## Line energy and misfit from the surface zone of reverse-graded layers

A (001) layer is graded linearly from Ge at its base to $\mathrm{Si_{0.2}Ge_{0.8}}$ at its surface. The minimum of elastic plus dislocation energy leaves a zone under the surface free of misfit dislocations. Together with the layer thickness, the thickness of this zone and the strain at the surface determine two parameters: the total misfit of the layer and the length $E_d/(Mb_{\rm eff})$, the dislocation line energy divided by the biaxial modulus and the effective Burgers component.

### Model and conventions

Height $z$ runs from the base, $z=0$, to the surface, $z=H$. The base is relaxed Ge that keeps its in-plane lattice parameter $a_0$ fixed. The unstrained lattice parameter $a(z)$ of the alloy is taken to decrease with height, so that the misfit

$$f(z)=\frac{a_0}{a(z)}-1=gz,\qquad g=\frac{f_m}{H}$$

is positive. Here $f_m$ is the misfit at the surface composition. Positive strain is tensile, and strains are treated to first order.

Misfit dislocations lie in two orthogonal in-plane arrays. Each array has $\rho(z)\ge 0$ lines per unit area of the cross-section perpendicular to its lines. Each line removes an in-plane displacement $b_{\rm eff}$, its edge component in the plane, and costs a constant energy $E_d$ per unit length. Threading segments carry no energy in the model. The remaining strain is equal in both in-plane directions:

$$\varepsilon(z)=gz-b_{\rm eff}\int_0^z\rho(z')\,dz'.$$

The surface is free of normal stress, so the vertical strain is $-2C_{12}\varepsilon/C_{11}$. Inserting it in the cubic elastic energy density gives $M\varepsilon^2$, with the biaxial modulus

$$M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

With $M$ uniform, the energy per unit area of layer is

$$U[\rho]=M\int_0^H\varepsilon^2\,dz+2E_d\int_0^H\rho\,dz .$$

The factor 2 in the last term counts the two arrays.

### The minimum

Consider a layer fully relaxed up to $z=H-w$ and free of misfit dislocations above:

$$\rho_*=\frac{g}{b_{\rm eff}},\quad \varepsilon_*=0\quad(z<H-w);\qquad \rho_*=0,\quad \varepsilon_*=g(z-H+w)\quad(z>H-w).$$

Its energy is

$$U(w)=\frac{Mg^2w^3}{3}+\frac{2E_dg(H-w)}{b_{\rm eff}} .$$

Setting $dU/dw=0$ gives $Mg^2w^2=2E_dg/b_{\rm eff}$. With the length $\Lambda=E_d/(Mb_{\rm eff})$, the zone width and the surface strain $\varepsilon_s=gw$ are

$$w=\sqrt{\frac{2\Lambda}{g}},\qquad \varepsilon_s=\sqrt{2\Lambda g}.$$

This profile is the minimum among all densities $\rho\ge0$, not just within the chosen family. For any other density, exchanging the order of integration in the term linear in $\rho-\rho_*$ gives

$$U[\rho]-U[\rho_*]=M\int_0^H(\varepsilon-\varepsilon_*)^2dz+\int_0^HG(z)\,(\rho-\rho_*)\,dz,$$

$$G(z)=2E_d-2Mb_{\rm eff}\int_z^H\varepsilon_*(z')\,dz'.$$

Below the zone the last integral is $gw^2/2$, so $G=0$. Inside the zone $G=Mb_{\rm eff}g(z-H+w)^2\ge0$, while $\rho-\rho_*=\rho\ge0$. Both terms of the energy difference are therefore nonnegative.

The construction requires $w\le H$. Since $g=f_m/H$, this condition is $H\ge H_c=2\Lambda/f_m$. For a thinner layer with the same end compositions, $\rho=0$ gives $G(0)=2E_d-Mb_{\rm eff}gH^2\ge0$, and $G$ increases with $z$. The minimum then contains no misfit dislocations.

### Problem

Four layers have the same end compositions but different thicknesses. None has a cap of constant composition. For each layer, a cross-section gives $H$ and $w$, and diffraction gives the tensile surface strain $\varepsilon_s$ relative to the unstrained surface alloy. The readings below are made up for this exercise and rounded as data are.

| Layer | $H$ (nm) | $w$ (nm) | $\varepsilon_s$ |
|---|---|---|---|
| 1 | 500 | 171 | 0.00272 |
| 2 | 1000 | 228 | 0.00200 |
| 3 | 2000 | 335 | 0.00137 |
| 4 | 4000 | 462 | 0.00100 |

The errors are independent. Their relative standard deviations are $s_H=$ 0.01, $s_w=$ 0.04 and $s_\varepsilon=$ 0.03. Find $\Lambda$, $f_m$ and $E_d$, with their errors, and test whether the readings agree with the model.

### Inversion

Multiplying and dividing the two expressions for $w$ and $\varepsilon_s$ separates the unknowns:

$$2\Lambda=w\varepsilon_s,\qquad f_m=\frac{\varepsilon_sH}{w}.$$

Each layer thus gives its own estimate of both parameters.

| Layer | $w\varepsilon_s$ (nm) | $\varepsilon_sH/w$ |
|---|---|---|
| 1 | 0.465 | 0.00795 |
| 2 | 0.456 | 0.00877 |
| 3 | 0.459 | 0.00818 |
| 4 | 0.462 | 0.00866 |

To combine them, measure lengths in nm inside logarithms and set $p=\ln(2\Lambda)$ and $q=\ln f_m$. For layer $i$ define

$$u_i=\ln w_i-\tfrac12\ln H_i,\qquad v_i=\ln\varepsilon_{s,i}+\tfrac12\ln H_i .$$

The model predicts the same pair for every layer:

$$u=\tfrac12(p-q),\qquad v=\tfrac12(p+q).$$

To first order, the errors of the pair are

$$\delta u=\frac{\delta w}{w}-\frac{\delta H}{2H},\qquad \delta v=\frac{\delta\varepsilon_s}{\varepsilon_s}+\frac{\delta H}{2H},$$

and their covariance matrix is the same for all layers:

$$\Sigma=\begin{pmatrix}s_w^2+s_H^2/4&-s_H^2/4\\-s_H^2/4&s_\varepsilon^2+s_H^2/4\end{pmatrix}.$$

Least squares weighted by $\Sigma^{-1}$ minimises a sum of identical quadratic forms around a common pair. Its solution is the arithmetic mean $(\bar u,\bar v)$. Hence $p=\bar u+\bar v$ and $q=\bar v-\bar u$, so the best values are the geometric means of the columns in the second table:

- $2\Lambda=$ 0.461 nm, or $\Lambda=$ 0.230 nm;
- $f_m=$ 0.00838.

The silicon fraction changes by 0.2 across the layer. For a misfit linear in composition, the inferred misfit per unit silicon fraction is 0.0419.

### How the errors carry through

For $n=4$ layers the covariance of the means is $\Sigma/n$. Forming their sum and difference gives

$$\operatorname{var}p=\frac{s_w^2+s_\varepsilon^2}{n},\qquad
\operatorname{var}q=\frac{s_w^2+s_\varepsilon^2+s_H^2}{n},\qquad
\operatorname{cov}(p,q)=\frac{s_\varepsilon^2-s_w^2}{n}.$$

The thickness error cancels from $\Lambda$ but enters $f_m$. The relative standard errors are 0.025 for $\Lambda$ and 0.025 for $f_m$. In absolute terms they are 0.0058 nm and 2.1 × 10⁻⁴. The covariance is negative because $s_\varepsilon<s_w$.

Errors common to all layers do not average out. Two cases follow from the product and quotient above.

1. **Length scale.** If the cross-sections stretch $H$ and $w$ by the same factor, $\Lambda$ is multiplied by that factor and $f_m$ is unchanged.
2. **Strain offset.** If a small constant $\delta$ is added to every strain reading, both $p$ and $q$ shift by

$$\Delta p=\Delta q=\frac{\delta}{n}\sum_{i=1}^{n}\frac1{\varepsilon_{s,i}}$$

to first order. For $\delta=$ 0.00005 this relative shift is 0.032, larger than either random standard error. The layers with the smallest surface strain contribute most to it.

### Agreement with the model

The eight readings of $w$ and $\varepsilon_s$ determine two parameters, which leaves six degrees of freedom. The weighted sum of squared residuals,

$$\chi^2=\sum_{i=1}^{4}\begin{pmatrix}u_i-\bar u&v_i-\bar v\end{pmatrix}\Sigma^{-1}\begin{pmatrix}u_i-\bar u\\v_i-\bar v\end{pmatrix},$$

has expectation 6 if the model and the stated errors hold. Its value here is 2.61, below that expectation.

The square-root law can also be tested by itself. Let $w\propto H^k$ with $k$ free. Since $H$ doubles from each layer to the next, the least-squares slope of $\ln w$ against $\ln H$ is

$$k=\frac{3\ln(w_4/w_1)+\ln(w_3/w_2)}{10\ln2}.$$

Around the predicted value $k=1/2$, its standard error is $\sqrt{s_w^2+s_H^2/4}\,/(\sqrt5\ln2)$. The data give $k=$ 0.486 with standard error 0.026, which agrees with $1/2$ within one standard error. Every reading also satisfies $w<H$.

The four readings of $w$ lie close to the square-root branch of the model, which begins at $H_c$; in thinner layers the dislocation-free zone fills the whole thickness. The curve gives the thickness of this zone against $H$ on logarithmic axes, with $\Lambda=$ 0.230 nm and $f_m=$ 0.00838 held fixed.

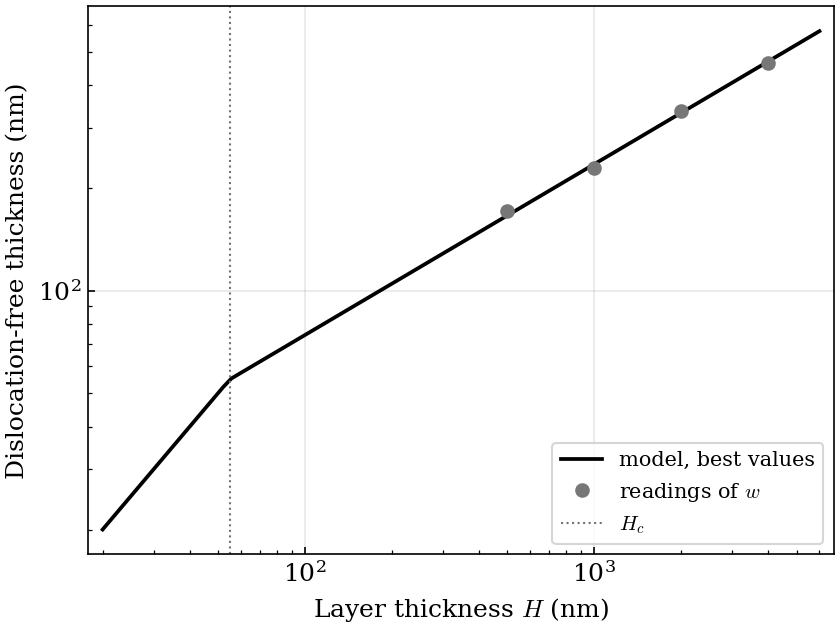

### Line energy and a predicted layer

Converting $\Lambda$ to an energy requires $M$ and $b_{\rm eff}$. The modulus of Ge is assumed for the whole layer. The compiled values $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (Råsander 2015) give $M=$ 141 GPa. With an assumed $b_{\rm eff}=$ 0.2 nm,

$$E_d=Mb_{\rm eff}\Lambda$$

is 6.51 × 10⁻⁹ J/m, with a random standard error of 1.6 × 10⁻¹⁰ J/m. This is the line energy of the model. To first order, a relative error in the product $Mb_{\rm eff}$ changes $E_d$ by the same relative amount, while $\Lambda$ and $f_m$ remain unaffected.

The inferred parameters also predict a further layer with the same end compositions. For an exactly known thickness $H=$ 3000 nm,

$$w=\sqrt{\frac{2\Lambda H}{f_m}},\qquad
\operatorname{var}(\ln w)=\frac{\operatorname{var}p+\operatorname{var}q-2\operatorname{cov}(p,q)}4=\frac{s_w^2+s_H^2/4}{n}.$$

The predicted zone width is 406 nm with standard error 8.2 nm, and the surface strain is 0.00113. Omitting the covariance would reduce the relative error of the width from 0.0202 to 0.0179. The thickness below which the minimum contains no misfit dislocations is $H_c=$ 54.9 nm.